# Residual transient diffusion after fluorine–vacancy annihilation

## Premises and conventions

Depth $x$ is measured into a crystal that fills $x>0$. Doses are numbers per unit area and concentrations are numbers per unit volume. An asterisk marks the value at thermal equilibrium. The temperature is constant, so $D_I$, $C_I^*$ and $D_B^*$ are constants, taken as uniform in depth.

1. An excess interstitial dose $Q_I$ is stored at the plane $x=R$. Complexes $\mathrm{F}_n\mathrm{V}_m$ holding a total fluorine dose $Q_F$ are present at the same plane.
2. Each vacancy in a complex can annihilate one interstitial. This happens before any interstitial leaves the plane. The freed fluorine takes no further part, and complexes that find no interstitial stay intact.
3. The surviving interstitials are released at $x=R$ at a rate $r(t)\ge 0$ per unit area, starting at $t=0$. They diffuse with diffusivity $D_I$ and are lost at the surface alone. The surface is a perfect sink, which means $C_I(0,t)=C_I^*$.
4. Boron moves through a dilute mobile species whose concentration is proportional to the product $C_I C_B$. Boron does not alter the interstitial concentration.
5. The initial boron profile lies in a finite interval entirely deeper than $R$. The variance is calculated to first order in $D_B^*$.

The quantity sought is the excess variance $\Delta\sigma^2_{\mathrm{ex}}$: the variance gained by the boron profile beyond the gain $2D_B^*t$ that equilibrium interstitials would produce in the same time.

## Step 1: the surviving dose

Each complex contains $n$ fluorine atoms, so the dose of complexes is $Q_F/n$. Each complex contains $m$ vacancies, so the dose of vacancies is $mQ_F/n$. Complete reaction of one complex reads

$$\mathrm{F}_n\mathrm{V}_m+m\,\mathrm{I}\rightarrow n\,\mathrm{F}.$$

One interstitial disappears per vacancy. If the interstitials outnumber the vacancies, every vacancy is consumed and the remainder is

$$Q_{\mathrm{res}}=Q_I-\frac{m}{n}Q_F>0. \tag{1}$$

If $mQ_F/n\ge Q_I$, every interstitial is consumed and $Q_{\mathrm{res}}=0$. By premise 3 the release rate satisfies

$$\int_0^\infty r(t)\,dt=Q_{\mathrm{res}}. \tag{2}$$

## Step 2: interstitial transport

Let $u=C_I-C_I^*$ be the excess concentration. Conservation of interstitials with Fick's law gives

$$\frac{\partial u}{\partial t}=D_I\frac{\partial^2u}{\partial x^2}+r(t)\,\delta(x-R),\qquad u(0,t)=0,\qquad u(x,0)=0. \tag{3}$$

In this convention the dose stored at the plane is not part of $u$ until it is released.

Consider first the response $G(x,t)$ to one interstitial per unit area released at $t=0$. On an unbounded line the response is a spreading Gaussian centred at $R$. Subtracting an equal Gaussian centred at $-R$ leaves the source in $x>0$ unchanged and makes the sum vanish at $x=0$:

$$G(x,t)=\frac{1}{\sqrt{4\pi D_It}}\left[e^{-(x-R)^2/4D_It}-e^{-(x+R)^2/4D_It}\right]. \tag{4}$$

Each Gaussian obeys the diffusion equation for $t>0$, so $G$ does too. For $x>0$ the first exponent is the less negative one, hence $G>0$.

Equation (3) is linear, and the response to the actual release is the superposition

$$u(x,t)=\int_0^t r(t')\,G(x,t-t')\,dt'. \tag{5}$$

## Step 3: the time integral of the unit response

Put $a=|x-R|$ and $b=x+R$. Since

$$\frac{d}{ds}e^{-s^2/4D_It}=-\frac{s}{2D_It}e^{-s^2/4D_It},$$

the bracket in (4) can be written as an integral over $s$:

$$e^{-a^2/4D_It}-e^{-b^2/4D_It}=\int_a^b\frac{s}{2D_It}\,e^{-s^2/4D_It}\,ds. \tag{6}$$

The integrand is non-negative, so Tonelli's theorem allows the time integral to be done first:

$$\int_0^\infty G\,dt=\int_a^b ds\int_0^\infty\frac{s}{2D_It\sqrt{4\pi D_It}}\,e^{-s^2/4D_It}\,dt.$$

For fixed $s>0$ substitute $z=s/\sqrt{4D_It}$. Then $t=s^2/(4D_Iz^2)$ and $|dt|=s^2\,dz/(2D_Iz^3)$. The factor in front of the exponential becomes $2z^3/(\sqrt\pi\,s^2)$. Its product with $|dt|$ is $dz/(\sqrt\pi D_I)$, so the inner integral is

$$\frac{1}{\sqrt\pi\,D_I}\int_0^\infty e^{-z^2}dz=\frac{1}{2D_I}.$$

It does not depend on $s$. The outer integral therefore multiplies it by $b-a$, and

$$\int_0^\infty G(x,t)\,dt=\frac{x+R-|x-R|}{2D_I}=\frac{\min(x,R)}{D_I}. \tag{7}$$

The time-integrated response rises linearly from the surface to the release plane and is constant beyond it.

**Check of the sink.** The flux into the surface for a unit release is

$$D_I\left.\frac{\partial G}{\partial x}\right|_{x=0}=\frac{R}{t\sqrt{4\pi D_It}}\,e^{-R^2/4D_It}.$$

With $z=R/\sqrt{4D_It}$ its time integral becomes $(2/\sqrt\pi)\int_0^\infty e^{-z^2}dz=1$. Every released interstitial eventually reaches the surface, as the balance requires.

## Step 4: an arbitrary release history

Define the accumulated excess

$$U(x,t)=\int_0^t u(x,t')\,dt',\qquad H(x,\tau)=\int_0^\tau G(x,t')\,dt'.$$

Integrating (5) over time and exchanging the order of the non-negative integrals gives

$$U(x,t)=\int_0^t r(t')\,H(x,t-t')\,dt'.$$

As $t\to\infty$, $H(x,t-t')$ increases to the value in (7). By monotone convergence and (2),

$$U(x,\infty)=\frac{Q_{\mathrm{res}}}{D_I}\min(x,R). \tag{8}$$

The rate at which the interstitials are released has dropped out; their number and their starting depth remain. For every $x>R$,

$$U(x,\infty)=\frac{RQ_{\mathrm{res}}}{D_I}. \tag{9}$$

## Step 5: from interstitials to boron variance

Let the mobile boron species have concentration $KC_IC_B$ and diffusivity $d_m$, with $K$ and $d_m$ constant. Its flux is $-d_mK\,\partial(C_IC_B)/\partial x$. At $C_I=C_I^*$ this is Fick's law with $D_B^*=d_mKC_I^*$. The boron equation is therefore

$$\frac{\partial C_B}{\partial t}=D_B^*\frac{\partial^2}{\partial x^2}\left(\frac{C_I}{C_I^*}C_B\right). \tag{10}$$

Divide $C_B$ by the boron dose and call the initial normalised profile $p(x)$, so that $\int p\,dx=1$. Let $p$ be twice continuously differentiable and vanish, together with its first derivative, at the ends of its interval. Integrate (10) over time. The right-hand side already carries a factor $D_B^*$, so to first order the profile inside it may be replaced by $p$. At fixed $t$ the normalised profile is then

$$p(x)+D_B^*\frac{\partial^2}{\partial x^2}\left[A(x,t)p(x)\right],\qquad A(x,t)=\int_0^t\frac{C_I(x,t')}{C_I^*}dt'=t+\frac{U(x,t)}{C_I^*}. \tag{11}$$

The moments follow by integration by parts. The boundary terms vanish because $Ap$ and its first derivative vanish at the ends of the interval. The change of the mean is

$$D_B^*\int x\,\frac{\partial^2(Ap)}{\partial x^2}\,dx=0.$$

With $\bar x$ the initial mean depth, the change of the second moment about $\bar x$ is

$$D_B^*\int(x-\bar x)^2\frac{\partial^2(Ap)}{\partial x^2}\,dx=2D_B^*\int A\,p\,dx.$$

Since the mean does not move at this order, this second result is the variance gain. Inserting $A$ from (11) gives

$$\Delta\sigma^2(t)=2D_B^*t+\frac{2D_B^*}{C_I^*}\int U(x,t)\,p(x)\,dx. \tag{12}$$

The first term is the equilibrium gain. The second is the excess.

## Step 6: the result

Let $t\to\infty$ in the excess term of (12). The profile lies at $x>R$, where $U$ tends to the constant (9), and $p$ integrates to one. With (1),

$$\boxed{\Delta\sigma^2_{\mathrm{ex}}=\frac{2D_B^*R}{D_IC_I^*}\left(Q_I-\frac{m}{n}Q_F\right)\qquad\text{for }Q_I>\frac{m}{n}Q_F.} \tag{13}$$

For $Q_I\le mQ_F/n$ the excess is zero. The shape and the depth of the boron profile do not enter, provided that it lies deeper than $R$. Relative to the same anneal without fluorine, the excess variance is multiplied by

$$1-\frac{mQ_F}{nQ_I}. \tag{14}$$

It vanishes when the fluorine dose reaches $nQ_I/m$.

**Release over a range of depths.** Suppose that the survivors start at various depths $z$, all shallower than the boron, with dose $q(z)\,dz$ between $z$ and $z+dz$. By linearity their contributions (9) add to $\int z\,q(z)\,dz/D_I$. Equation (13) then holds with $R$ replaced by the mean starting depth of the survivors.

## Step 7: a bound for a finite anneal

Let the whole remainder be released at $t=0$. In (6) the exponential is at most one, so the bracket in (4) is at most

$$\frac{b^2-a^2}{4D_It}=\frac{xR}{D_It}.$$

Hence $u\le Q_{\mathrm{res}}xR/[2\sqrt\pi\,(D_It)^{3/2}]$. Integrating this from $t$ to infinity bounds the part of $U(x,\infty)$ that has not yet accumulated by $Q_{\mathrm{res}}xR/(D_I\sqrt{\pi D_It})$. Division by (9) gives, for $x>R$,

$$\frac{U(x,\infty)-U(x,t)}{U(x,\infty)}\le\frac{x}{\sqrt{\pi D_It}}. \tag{15}$$

If $x_{\max}$ is the deepest point of the initial boron profile, the missing fraction of the excess variance is at most $x_{\max}/\sqrt{\pi D_It}$.

Step 7 is illustrated by the accumulated excess $U(x,t)$ against depth, in units of its final value (9), with the whole remainder released at $t=0$. Beyond the release plane the long-time curve is flat. The finite-time curves fall below it, by more at greater depth and by less at the later time.

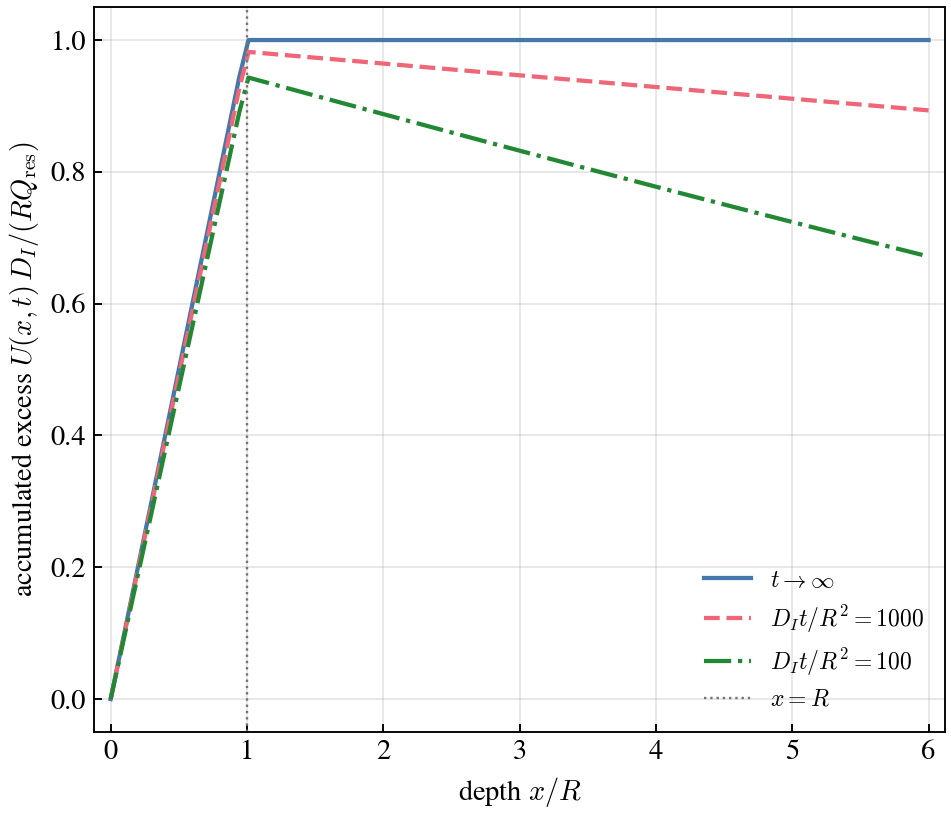

## Numerical illustration: $\mathrm{F}_6\mathrm{V}_2$ complexes

Consider a model boron-doped semiconductor in which $\mathrm{F}_6\mathrm{V}_2$ complexes face an interstitial dose of 3 × 10¹³ cm$^{-2}$. All other inputs are assumed:

| Assumed quantity | Value |
|---|---|
| Fluorine dose in complexes, $Q_F$ | 6 × 10¹³ cm$^{-2}$ |
| Depth of the release plane, $R$ | 50 nm |
| Interstitial diffusivity, $D_I$ | 10⁻⁶ cm$^2$ s$^{-1}$ |
| Equilibrium interstitial concentration, $C_I^*$ | 10¹¹ cm$^{-3}$ |
| Equilibrium boron diffusivity, $D_B^*$ | 10⁻¹⁵ cm$^2$ s$^{-1}$ |
| Centre of the boron profile, $\bar x$ | 300 nm |
| Half-width of the boron profile, $h$ | 90 nm |
| Anneal time, $t$ | 10 s |

The initial profile is $p(x)=\frac{35}{32h}(1-y^2)^3$ with $y=(x-\bar x)/h$ and $|y|\le1$. Its variance is $h^2/9$, so its standard deviation is 30 nm. The shallowest boron lies at 210 nm, deeper than $R$. The remainder is released at $t=0$.

**Surviving dose.** With $n=6$ and $m=2$, each fluorine atom accounts for one third of a vacancy. The complexes remove 2.00 × 10¹³ cm$^{-2}$ interstitials, and equation (1) leaves

$Q_{\mathrm{res}}=$ 1.00 × 10¹³ cm$^{-2}$.

**Excess variance.** Equation (13) gives

$\Delta\sigma^2_{\mathrm{ex}}=$ 100 nm$^2$.

Without fluorine the same formula gives 300 nm$^2$. The factor (14) is 0.333. In this model a fluorine dose of 9.00 × 10¹³ cm$^{-2}$ in $\mathrm{F}_6\mathrm{V}_2$ complexes would remove the excess altogether.

**Finite time and final width.** The deepest boron lies at 390 nm, and (15) bounds the missing fraction of the excess by 0.0070. The equilibrium term $2D_B^*t$ adds 2 nm$^2$. Adding this and the long-time excess to the initial variance gives a final standard deviation of 32 nm for the model profile.